\section{Bardasis--Schrieffer mode and nematic exciton: a worked problem}

\subsection*{Problem}

A single two-dimensional band with a circular Fermi surface serves as a model for an in-gap resonance in an iron-pnictide superconductor such as NaFe$_{1-y}$Co$_y$As. Its parameters are assumed and the readings below are made up, so the results belong to the model and not to the compound.

The band energy $\xi_k$ is measured from the chemical potential, the density of states per spin and unit cell is a constant $N$, and the interactions act in the shell $|\xi_k|<\epsilon_c$. With momentum sums normalised per unit cell, the Hamiltonian per cell is
\begin{equation}
H=\sum_{k\sigma}\xi_k n_{k\sigma}-g_0P_0^\dagger P_0-g_LP_L^\dagger P_L-\frac{g_n}{2}Q^2-h(t)\,Q ,
\end{equation}
where
\begin{equation}
P_0=\sum_k c_{-k\downarrow}c_{k\uparrow},\qquad
P_L=\sum_k f_k\,c_{-k\downarrow}c_{k\uparrow},\qquad
Q=\sum_{k\sigma}f_k\,n_{k\sigma}.
\end{equation}
The form factor $f_k=\sqrt2\cos2\theta_k$, with $\theta_k$ the polar angle of $k$, has angular momentum $L=2$ and the angular averages $\langle f\rangle=0$, $\langle f^2\rangle=1$. Thus $P_0$ and $P_L$ are $s$-wave and $d$-wave pair operators, and $Q$ is the nematic density, driven by a uniform field $h\propto e^{-i\omega t}$. Define
\begin{equation}
\lambda_0=Ng_0,\qquad \lambda_L=Ng_L,\qquad \lambda_n=2Ng_n,\qquad
\eta=\frac1{\lambda_L}-\frac1{\lambda_0},
\end{equation}
with $0\le\lambda_L<\lambda_0$ and $0\le\lambda_n<1$. Take a clean system at zero temperature in the $s$-wave state with real gap $\Delta$. Use linear response and time-dependent mean-field theory, decoupling each interaction in the channel in which it is written. Work in the weak-coupling limit $\Delta\ll\epsilon_c$, in which convergent energy integrals extend to infinity.

The assumed parameters are $\Delta=5$~meV, $\lambda_0=0.25$ and $N=1.0$~eV$^{-1}$. The susceptibility $\chi(\omega)=\langle Q\rangle/h$ shows a sharp line at $\hbar\omega_0=7$~meV.

\begin{enumerate}
\item[(a)] Derive $\chi$ for $0\le x<1$, where $x=\hbar\omega/2\Delta$.
\item[(b)] Find the mode equation and its limits for the Bardasis--Schrieffer mode ($\lambda_n=0$) and for the nematic particle--hole exciton ($\lambda_L=0$).
\item[(c)] For each of these two interpretations of the line, find the coupling, the static susceptibility $\chi(0)$ and the weight $A=\int\mathrm{Im}\,\chi\,d(\hbar\omega)$ of the line.
\item[(d)] A second reading gives $\chi(0)=4.0$~eV$^{-1}$ per cell. Find both couplings, the weight of the line, and the energy at which each coupling alone would bind a mode.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Susceptibility.}
Introduce the pseudospin $\mathbf s_k=\langle\Psi_k^\dagger\boldsymbol\tau\Psi_k\rangle$, where $\Psi_k=(c_{k\uparrow},c^\dagger_{-k\downarrow})^T$ and $\tau_{1,2,3}$ are the Pauli matrices. Then $\langle c_{-k\downarrow}c_{k\uparrow}\rangle=(s_{k1}-is_{k2})/2$ and $\langle Q\rangle=\sum_kf_ks_{k3}$. The mean-field Hamiltonian of each pair of states is $-\mathbf B_k\cdot\boldsymbol\tau$, with
\begin{equation}
B_{kj}=\frac12\sum_{k'}(g_0+g_Lf_kf_{k'})\,s_{k'j}\quad(j=1,2),\qquad
B_{k3}=-\xi_k+f_k\,(h+g_n\langle Q\rangle).
\label{eq:bs-field}
\end{equation}
The Heisenberg equation gives $\hbar\dot{\mathbf s}_k=2\,\mathbf s_k\times\mathbf B_k$. In the ground state $\mathbf B^0=(\Delta,0,-\xi)$ and $\mathbf s^0=\mathbf B^0/E$, with $E=\sqrt{\xi^2+\Delta^2}$, so Eq.~\eqref{eq:bs-field} becomes the gap equation
\begin{equation}
\frac1{\lambda_0}=\int_0^{\epsilon_c}\frac{d\xi}{E}=\mathrm{arsinh}\,\frac{\epsilon_c}{\Delta}.
\label{eq:bs-gap}
\end{equation}
The data correspond to $\epsilon_c=136$~meV, or $\epsilon_c/\Delta=27.3$.

Write the change of the field as $\delta\mathbf B=f\,(b_1,b_2,b_3)\,e^{-i\omega t}$. The linearised equation of motion,
\begin{equation}
-i\hbar\omega\,\delta\mathbf s=2\left(\delta\mathbf s-\frac{\delta\mathbf B}{E}\right)\times\mathbf B^0 ,
\end{equation}
is solved by the amplitudes
\begin{equation}
\begin{pmatrix}\delta s_1\\ \delta s_2\\ \delta s_3\end{pmatrix}
=\frac{f}{E\,(E^2-x^2\Delta^2)}
\begin{pmatrix}\xi\,(C-ix\Delta b_2)\\ E^2b_2+ix\Delta C\\ \Delta\,(C-ix\Delta b_2)\end{pmatrix},
\qquad C=\xi b_1+\Delta b_3 .
\label{eq:bs-spin}
\end{equation}
Because $\langle f\rangle=0$, this perturbation changes neither the $s$-wave pair field nor the total charge. In the sums weighted by $f$, terms odd in $\xi$ cancel. The remaining terms reduce to Eq.~\eqref{eq:bs-gap} and to one convergent integral, which the substitution $t=\xi/E$ evaluates:
\begin{equation}
F(x)=\int_0^\infty\frac{\Delta^2\,d\xi}{E\,(E^2-x^2\Delta^2)}
=\int_0^1\frac{dt}{1-x^2+x^2t^2}
=\frac{\arcsin x}{x\sqrt{1-x^2}} .
\label{eq:bs-F}
\end{equation}
The integrand grows with $x$, so $F$ rises monotonically from $F(0)=1$; it diverges as $x\to1$.

Splitting $E^2=(E^2-x^2\Delta^2)+x^2\Delta^2$ and using $\xi^2=E^2-\Delta^2$ in Eq.~\eqref{eq:bs-spin} gives
\begin{align}
\sum_kf_k\,\delta s_{k1}&=2N\left[\lambda_0^{-1}-(1-x^2)F\right]b_1,\\
\sum_kf_k\,\delta s_{k2}&=2N\left[(\lambda_0^{-1}+x^2F)\,b_2+ixF\,b_3\right],\\
\langle Q\rangle=\sum_kf_k\,\delta s_{k3}&=2NF\,(b_3-ix\,b_2).
\label{eq:bs-Q}
\end{align}
Self-consistency, Eq.~\eqref{eq:bs-field}, now requires
\begin{equation}
\left[\eta+(1-x^2)F\right]b_1=0,\qquad
(\eta-x^2F)\,b_2=ixF\,b_3,\qquad
b_3=h+g_n\langle Q\rangle .
\label{eq:bs-self}
\end{equation}
The first bracket is positive, so $b_1=0$: the $d$-wave pair field oscillates in the component $b_2$, a quarter turn in the complex plane from the real gap. Eliminating $b_2$ from Eq.~\eqref{eq:bs-Q} gives $\langle Q\rangle=2NF\eta\,b_3/(\eta-x^2F)$, and eliminating $b_3$ gives
\begin{equation}
\chi=\frac{2N}{D(x)},\qquad D(x)=\frac1{F(x)}-\lambda_n-\frac{x^2}{\eta},\qquad
\chi(0)=\frac{2N}{1-\lambda_n}.
\label{eq:bs-chi}
\end{equation}

\paragraph{(b) Bound modes.}
The function $D$ falls monotonically from $1-\lambda_n>0$ at $x=0$ to $-\lambda_n-1/\eta$ at $x=1$. If at least one of $\lambda_L$ and $\lambda_n$ is nonzero, it therefore has a single zero $x_0$ below the pair-breaking threshold. The two attractions together produce one line.

For $\lambda_n=0$ the condition $D=0$ is the Bardasis--Schrieffer equation
\begin{equation}
\frac1{\lambda_L}-\frac1{\lambda_0}=\frac{x_0\arcsin x_0}{\sqrt{1-x_0^2}} .
\label{eq:bs-mode}
\end{equation}
Its right side tends to $x_0^2$ for small $x_0$ and to $(\pi/2)/\sqrt{1-x_0^2}$ for $x_0\to1$. Hence
\begin{equation}
\hbar\omega_0\simeq2\Delta\sqrt\eta\quad(\eta\to0),\qquad
1-x_0^2\simeq\frac{(\pi/2)^2}{\eta^2}\quad(\eta\to\infty).
\end{equation}
The mode softens when the two pairing channels become degenerate and approaches $2\Delta$ for weak $\lambda_L$.

For $\lambda_L=0$, that is $1/\eta=0$, the nematic exciton obeys $\lambda_nF(x_0)=1$. The expansion $1/F=1-\tfrac23x^2+O(x^4)$ and the threshold form of $F$ give
\begin{equation}
x_0^2\simeq\tfrac32(1-\lambda_n)\quad(\lambda_n\to1),\qquad
1-x_0^2\simeq\left(\frac{\pi\lambda_n}{2}\right)^2\quad(\lambda_n\to0).
\end{equation}

\paragraph{(c) The two interpretations.}
For the retarded response, $x\to x+i0$, the pole contributes $\mathrm{Im}\,\chi=2\pi N\,\delta(x-x_0)/|D'(x_0)|$. Define
\begin{equation}
G(x)=\frac{xF'}{F}=\frac{1}{(1-x^2)F}+\frac{x^2}{1-x^2}-1 ,
\end{equation}
which is positive for $0<x<1$ because $F$ rises, and write $F_0=F(x_0)$, $G_0=G(x_0)$. Using $D(x_0)=0$ to remove $\eta$ gives $x_0|D'(x_0)|=(G_0+2)/F_0-2\lambda_n$, so the weight per cell is the pure number
\begin{equation}
A=\frac{2\pi N\hbar\omega_0}{(G_0+2)/F_0-2\lambda_n}.
\label{eq:bs-weight}
\end{equation}
The line lies $2\Delta-\hbar\omega_0=3$~meV below threshold, and
\begin{equation}
x_0=0.700,\qquad F_0=1.55,\qquad G_0=1.22,
\end{equation}
\begin{equation}
2\pi N\hbar\omega_0=2\pi\,(1.0\ \mathrm{eV}^{-1})(7\ \mathrm{meV})=0.0440.
\end{equation}

For a Bardasis--Schrieffer mode, Eq.~\eqref{eq:bs-mode} gives $\eta=x_0^2F_0=0.760$. Then $\lambda_L=(\eta+1/\lambda_0)^{-1}=0.210$, which is $0.840\,\lambda_0$, and
\begin{equation}
g_L=0.210\ \mathrm{eV},\qquad
\chi(0)=2N=2\ \mathrm{eV}^{-1},\qquad
A_{\mathrm{BS}}=0.0212.
\end{equation}
For a nematic exciton, $\lambda_n=1/F_0=0.645$, and
\begin{equation}
g_n=0.322\ \mathrm{eV},\qquad
\chi(0)=5.63\ \mathrm{eV}^{-1},\qquad
A_n=0.0557.
\end{equation}
At the same energy the nematic line is stronger by the factor $A_n/A_{\mathrm{BS}}=1+2/G_0=2.63$.

For $x_0\to0$ one has $F_0\to1$ and $G_0\simeq\tfrac43x_0^2$, so Eq.~\eqref{eq:bs-weight} becomes
\begin{equation}
A_{\mathrm{BS}}\simeq2\pi N\Delta\,x_0,\qquad A_n\simeq\frac{3\pi N\Delta}{x_0}.
\end{equation}
In this limit a softening Bardasis--Schrieffer mode loses its weight while $\chi(0)$ stays at $2N$, whereas the weight of a softening nematic exciton diverges, as does $\chi(0)$.

Equation~\eqref{eq:bs-weight} is plotted for both interpretations, together with these small-$x_0$ forms, against the energy of the line at fixed $\Delta=5$~meV and $N=1.0$~eV$^{-1}$, with the single coupling adjusted to bind the mode at each energy. The two weights differ by the factor 2.63 at $\hbar\omega_0=7$~meV and separate further as the mode softens. Towards the threshold $2\Delta=10$~meV they fall and merge, so the weight distinguishes the two interpretations best for a deeply bound line.

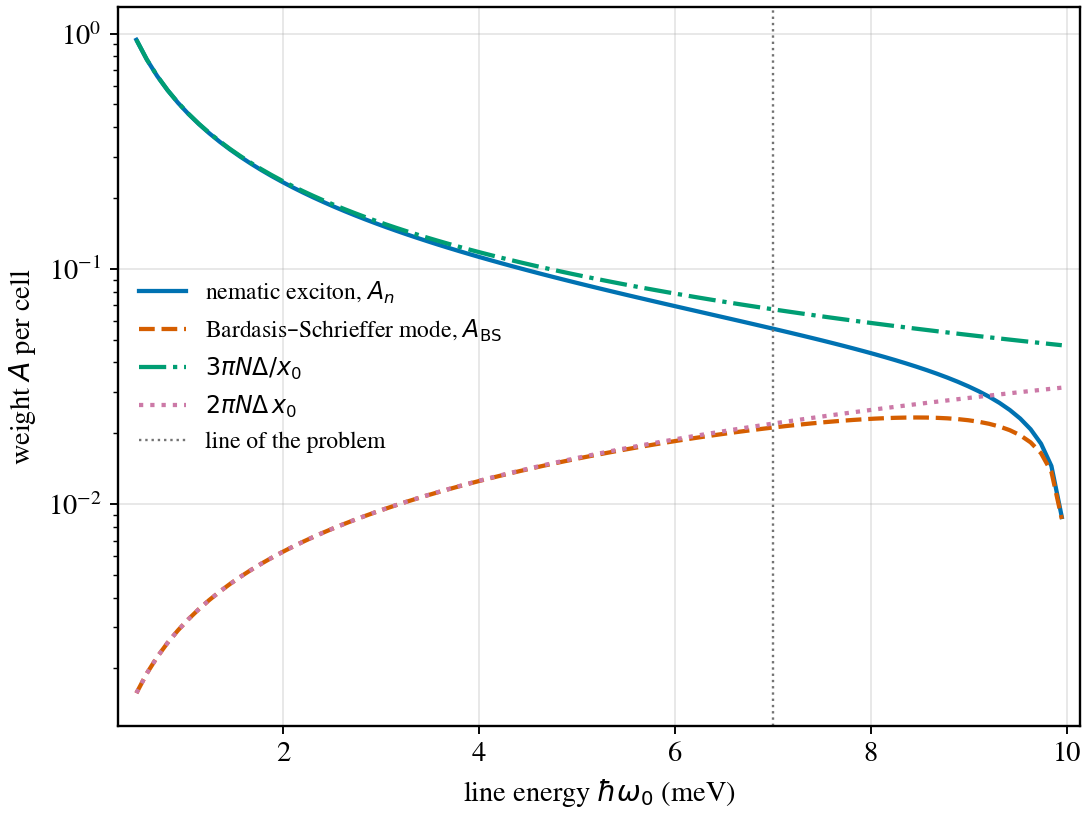

\paragraph{(d) Both couplings.}
By Eq.~\eqref{eq:bs-chi} the static susceptibility is independent of $\lambda_L$, so it fixes $\lambda_n$. The position of the line then fixes $\eta$:
\begin{equation}
\lambda_n=1-\frac{2N}{\chi(0)}=0.500,\qquad
\eta=\frac{x_0^2}{1/F_0-\lambda_n}=3.39.
\end{equation}
It follows that $\lambda_L=0.135$, $g_L=0.135$~eV and $g_n=0.250$~eV. Equation~\eqref{eq:bs-weight} gives $A=0.0408$, between the two values of part~(c).

With this $\lambda_L$ alone, the root of Eq.~\eqref{eq:bs-mode} lies at $\hbar\omega=9.40$~meV. With this $\lambda_n$ alone, the root of $\lambda_nF=1$ lies at $\hbar\omega=8.12$~meV. Each coupling lowers $D$, so the model's line at $7$~meV is a mixed pair and particle--hole mode, bound more deeply than by either attraction alone.